## Chain tilt and the coverage limit of an alkyl monolayer

An anchored monolayer has two areas to reconcile: the surface area that the substrate offers per molecule, and the cross-section that a chain needs at right angles to its own axis. If the first is larger, parallel chains can reduce the gaps by leaning over. If the second is larger, no lean helps, and some sites must stay without a chain.

### Premises and notation

The substrate is flat, with unit normal $\hat{\mathbf z}$. It offers anchoring sites of one kind, each with surface area $A_s$. A fraction $f$ of the sites carries one molecule each, so $0<f\le 1$, and the surface area per molecule is

$$
A=\frac{A_s}{f}. \tag{1}
$$

At full coverage $A=A_s$. The chains obey five premises.

1. **Straight chains.** An all-trans chain is represented by a straight, rigid prism of length $L$. Its section perpendicular to the axis is bounded and the same along the whole length.
2. **Common direction.** All axes are parallel to one unit vector $\hat{\mathbf t}$. The tilt $\theta$ is the angle between $\hat{\mathbf t}$ and $\hat{\mathbf z}$, with $0\le\theta<\pi/2$.
3. **Common foot plane.** All prisms begin in the plane $z=0$. The point where an axis meets this plane is the foot of the chain.
4. **Links.** A link joins each foot to its site. It may shift the foot sideways, by no more than a fixed length $\ell$, and it takes up no room between the prisms.
5. **Uniform layer.** The number of feet in a region, divided by the area of the region, tends to one value when a region of given shape is enlarged. This value does not depend on the shape.

The chain cross-section $A_c$ is defined as the smallest area per chain, measured in a plane perpendicular to the axes, that any arrangement of non-overlapping parallel chains can reach. It therefore includes the gaps that remain in the densest bundle. A layer is called close-packed if its perpendicular area per chain equals $A_c$.

### Step 1: the links do not change the density

The density of occupied sites is $f/A_s=1/A$. The feet have the same density, even when the links shift them. To see this, take a region of linear size $D$. A molecule can have its site inside and its foot outside, or the reverse, only if the site lies within $\ell$ of the boundary. The area of this strip grows in proportion to $D$, while the area of the region grows as $D^2$. The number of such molecules, divided by the area of the region, thus tends to zero as $D$ grows. The density of feet is $1/A$.

### Step 2: non-overlap is a condition in the perpendicular plane

Consider two parallel prisms in the layer. Each horizontal plane within the layer cuts both of them. Project such a plane along $\hat{\mathbf t}$ onto a plane perpendicular to $\hat{\mathbf t}$. Because $\theta<\pi/2$, this projection is one-to-one. It carries the horizontal cut of each prism onto its perpendicular section.

The horizontal cuts are therefore disjoint exactly when the perpendicular sections are disjoint. Since the sections do not change along the axis, the same condition holds at every height in the layer. The packing of tilted chains is thereby reduced to a packing of their sections in the perpendicular plane.

### Step 3: the area factor of the projection

Let $\mathbf b_1$ and $\mathbf b_2$ be two horizontal vectors spanning a parallelogram of area $S$, ordered so that

$$
\mathbf b_1\times\mathbf b_2=S\,\hat{\mathbf z}.
$$

Projection along $\hat{\mathbf t}$ turns them into

$$
\mathbf b_i'=\mathbf b_i-\beta_i\hat{\mathbf t},\qquad \beta_i=\mathbf b_i\cdot\hat{\mathbf t}.
$$

The cross product of the projected vectors is

$$
\mathbf b_1'\times\mathbf b_2'
=\mathbf b_1\times\mathbf b_2
-\beta_2\,\mathbf b_1\times\hat{\mathbf t}
-\beta_1\,\hat{\mathbf t}\times\mathbf b_2 ,
$$

where the term with $\hat{\mathbf t}\times\hat{\mathbf t}$ has vanished. Both projected vectors are perpendicular to $\hat{\mathbf t}$, so their cross product is parallel to $\hat{\mathbf t}$. Its component along $\hat{\mathbf t}$ gives the projected area. The last two terms are perpendicular to $\hat{\mathbf t}$ and contribute nothing to this component. Hence

$$
S'=\hat{\mathbf t}\cdot(\mathbf b_1\times\mathbf b_2)
=S\,\hat{\mathbf t}\cdot\hat{\mathbf z}
=S\cos\theta. \tag{2}
$$

The azimuth of the tilt has dropped out. Any region can be divided into small parallelograms, so (2) holds for regions of any shape that has an area.

A circular chain of radius $r$ gives an independent check. Take a horizontal vector of length $\rho$ from the axis, at an angle $\alpha$ to the direction of the lean. Its component along $\hat{\mathbf t}$ is $\rho\sin\theta\cos\alpha$. Its endpoint thus lies at a distance $\rho\sqrt{1-\sin^2\theta\cos^2\alpha}$ from the axis. Setting this distance equal to $r$ gives the edge of the horizontal cut, whose area is

$$
\frac12\int_0^{2\pi}\frac{r^2\,d\alpha}{1-\sin^2\theta\cos^2\alpha}
=\frac{\pi r^2}{\cos\theta}. \tag{3}
$$

The horizontal cut is larger than the perpendicular section by the factor $1/\cos\theta$, in agreement with (2).

### Step 4: the packing inequality

A large horizontal region of area $S$ contains $S/A$ feet, up to a fraction that tends to zero. The projected region has area $S\cos\theta$ and contains the same number of axes. The perpendicular area per chain is therefore

$$
A_\perp=A\cos\theta. \tag{4}
$$

By the definition of $A_c$, chains that do not overlap satisfy $A_\perp\ge A_c$. With (1) this becomes

$$
\cos\theta\ge\frac{A_c}{A}=\frac{fA_c}{A_s}. \tag{5}
$$

At fixed $A$, tilting reduces the perpendicular area per chain. The inequality accordingly sets a largest tilt, beyond which the chains would overlap.

### Step 5: the tilt of a close-packed layer

In a close-packed layer $A_\perp=A_c$, and (4) gives

$$
\boxed{\cos\theta=\frac{A_c}{A}=\frac{fA_c}{A_s}.} \tag{6}
$$

At full coverage this reduces to $\cos\theta=A_c/A_s$, which has a solution if $A_s\ge A_c$. The chains stand upright if the two areas are equal, and they lean if the site area is larger.

Close packing can itself be derived from an energy premise. Let the coverage be fixed, and let the energy per molecule be a function $u(A_\perp)$ that increases strictly with $A_\perp$ for $A_\perp\ge A_c$. Such a function describes cohesion that weakens as the chains move apart. Let the link energy be independent of the tilt and of the shift of the feet. The energy is then lowest at the smallest allowed $A_\perp$. If an arrangement with $A_\perp=A_c$ is accessible, it is the state of lowest energy, and its tilt is given by (6). The function $u$ itself favours no azimuth.

### Step 6: the coverage limit

Since $\cos\theta\le1$, inequality (5) requires $fA_c/A_s\le1$. One molecule per site also requires $f\le1$. Together,

$$
\boxed{f\le f_{\max}=\min\left(1,\frac{A_s}{A_c}\right).} \tag{7}
$$

For $A_s<A_c$ a full layer is impossible at any tilt, and the coverage is at most $A_s/A_c$. The bound does not use close packing; it follows from non-overlap alone. A layer that reaches $f=A_s/A_c$ has $\cos\theta=1$ by (5), so its chains are upright.

The distinction between area per site and area per molecule matters here. At partial coverage, the area in the tilt formula is $A=A_s/f$. A surface with $A_s<A_c$ can therefore carry a tilted close-packed layer, provided that $f<A_s/A_c$ and that the links can shift the feet far enough.

### Step 7: whether the limit can be reached

Inequality (7) is an upper bound. Whether it is reached depends on how far the links can shift the feet.

**Links that reach far enough.** Let $A_s<A_c$ and choose any $f\le A_s/A_c$, so that $f<1$. Take a periodic close-packed bundle and tilt it by the angle in (6). Its feet then have density $f/A_s$. Let the sites form a lattice as well, and divide the surface into squares of side $D$. Because both patterns are periodic, the numbers in each square obey

$$
N_{\rm feet}\le\frac{fD^2}{A_s}+c_1D,\qquad
N_{\rm sites}\ge\frac{D^2}{A_s}-c_2D,
$$

with constants $c_1$ and $c_2$ that come from the edges of the squares. For $f<1$ the quadratic terms ensure $N_{\rm feet}\le N_{\rm sites}$ once $D$ is large enough. Each foot can then be assigned its own site within the same square. The required shift is at most the diagonal, $\sqrt2\,D$. If the links allow this shift, the close-packed layer exists, and the limit $A_s/A_c$ is reached with upright chains.

**Feet fixed above their sites.** Now let the links be rigid, so that every foot lies directly at its site. Let the sites form a triangular lattice with spacing $a$, and let the chains have circular sections of diameter $d$. The area per site is $A_s=\sqrt3\,a^2/2$. By Thue's theorem, the densest packing of equal circles in a plane is triangular, so $A_c=\sqrt3\,d^2/2$. It follows that

$$
\frac{d}{a}=\sqrt{\frac{A_c}{A_s}}. \tag{8}
$$

For $A_s<A_c$ the diameter exceeds the site spacing. Two upright chains on neighbouring sites would overlap. Tilting cannot separate them, because the distance between two axes is the length of a projected vector,

$$
|\mathbf b'|=\sqrt{|\mathbf b|^2-(\mathbf b\cdot\hat{\mathbf t})^2}\le|\mathbf b|.
$$

Neighbouring sites can therefore never both be occupied. To count the consequence, consider the smallest triangles of the lattice that point in one chosen direction, say upward. There is one such triangle per site, and each site is a corner of three of them. The three corners of a triangle are mutual neighbours, so at most one of them is occupied. Counting occupied corners per site gives $3f\le1$, or

$$
f\le\frac13\qquad\text{(fixed feet, circular chains, } A_s<A_c). \tag{9}
$$

This value is reached if $A_c\le3A_s$. Occupied sites can then form a triangular lattice of spacing $\sqrt3\,a$, whose cell has area $3A_s$, and by (8) the diameter satisfies $d\le\sqrt3\,a$. Upright chains fit on this lattice.

The bound $A_s/A_c$ holds in both cases, but rigid feet may prevent it from being reached. Rigid feet add a condition on individual distances, which the average area does not contain.

One close-packed layer of circular chains serves as an example of the foot positions. Let the lean be along $x$. The foot vectors

$$
\mathbf g_1=\left(\frac{d}{\cos\theta},0,0\right),\qquad
\mathbf g_2=\left(\frac{d}{2\cos\theta},\frac{\sqrt3\,d}{2},0\right)
$$

are those of a triangular lattice stretched by $1/\cos\theta$ along the lean. Projection along $\hat{\mathbf t}$ shortens the $x$ components by $\cos\theta$ and leaves the $y$ components unchanged. Both projected vectors have length $d$ and enclose an angle of $\pi/3$, so the chains touch in a triangular bundle. The foot cell has area $\sqrt3\,d^2/(2\cos\theta)=A_c/\cos\theta$, as (6) demands.

### Consequences for angle and thickness

**Response to the area.** Differentiating $\cos\theta=A_c/A$ at fixed $A_c$ gives $-\sin\theta\,d\theta=-A_c\,dA/A^2$. With $A_c/A=\cos\theta$, this becomes

$$
\frac{d\theta}{dA}=\frac{\cot\theta}{A},\qquad \theta>0. \tag{10}
$$

The derivative grows without bound as the chains approach the upright position. To find the behaviour there, write $A=A_c(1+\delta)$ with $\delta>0$. Then $\cos\theta=1/(1+\delta)$, and

$$
\tan\theta=\sqrt{(1+\delta)^2-1}=\sqrt{2\delta+\delta^2}.
$$

Since $\theta/\tan\theta\to1$ as $\theta\to0$, the leading behaviour is

$$
\theta\simeq\sqrt{2\delta}\qquad(\delta\to0), \tag{11}
$$

with $\theta$ in radians. The tilt begins as the square root of the excess area.

Both curves leave the origin horizontally, so a small excess area already goes with a marked tilt. They show the excess area $\delta$ of a close-packed layer against its tilt at fixed $A_c$, once in full and once in the leading form $\delta\simeq\theta^2/2$ that follows from (11). The leading form falls further and further below the full result as the tilt grows.

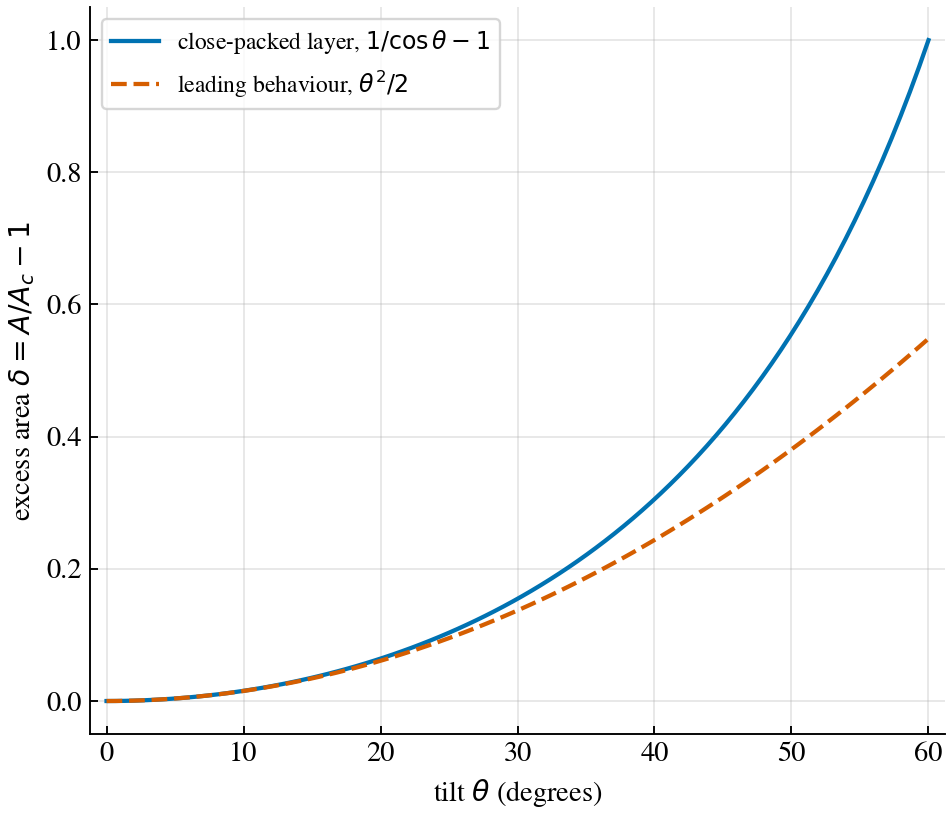

**Thickness.** The chain part of the layer, measured along the surface normal from the foot plane to the chain ends, has height

$$
h=L\cos\theta=L\,\frac{fA_c}{A_s}. \tag{12}
$$

At fixed $L$, the height of a close-packed layer is proportional to its coverage. The volume per molecule is $hA=LA_c$ and does not depend on the tilt. A lower coverage spreads the same chain volume over a larger surface area, and the height falls in proportion.

### Illustration: alkyl chains on Si(111)

Take a Si(111) surface with $A_s=$ 0.128 nm$^2$ per surface Si atom, each atom being one site. The chain is a model alkyl chain with an assumed cross-section $A_c=$ 0.185 nm$^2$ and an assumed length $L=$ 2.2 nm. The results below are those of this model.

**Full coverage.** The ratio $A_c/A_s$ is 1.45. It exceeds one, so $\cos\theta=A_c/A_s$ has no solution. A chain on every Si atom is impossible at any tilt.

**Coverage limit.** Equation (7) gives

$$
f_{\max}=\frac{A_s}{A_c},
$$

which is 0.692. At this limit the chains are upright, with a density of 5.41 chains per nm$^2$. At least a fraction 0.308 of the surface Si atoms carries no chain.

**A tilted layer below the limit.** Let the coverage be $f=$ 0.5, and let the layer be close-packed. This coverage lies below $f_{\max}$, as required. The surface area per molecule is $A=A_s/f=$ 0.256 nm$^2$. Equation (6) gives $\cos\theta=$ 0.723, and hence

$$
\theta=\arccos\left(\frac{fA_c}{A_s}\right),
$$

which is 43.7°. By (12), the height of the chain part is 1.59 nm.

If the sites are taken as a triangular lattice and the chains as circular, this coverage exceeds the fixed-foot limit of $1/3$. The links must then shift feet away from their sites to form the layer. With feet fixed above the Si atoms, the same model chains could occupy at most one third of the sites.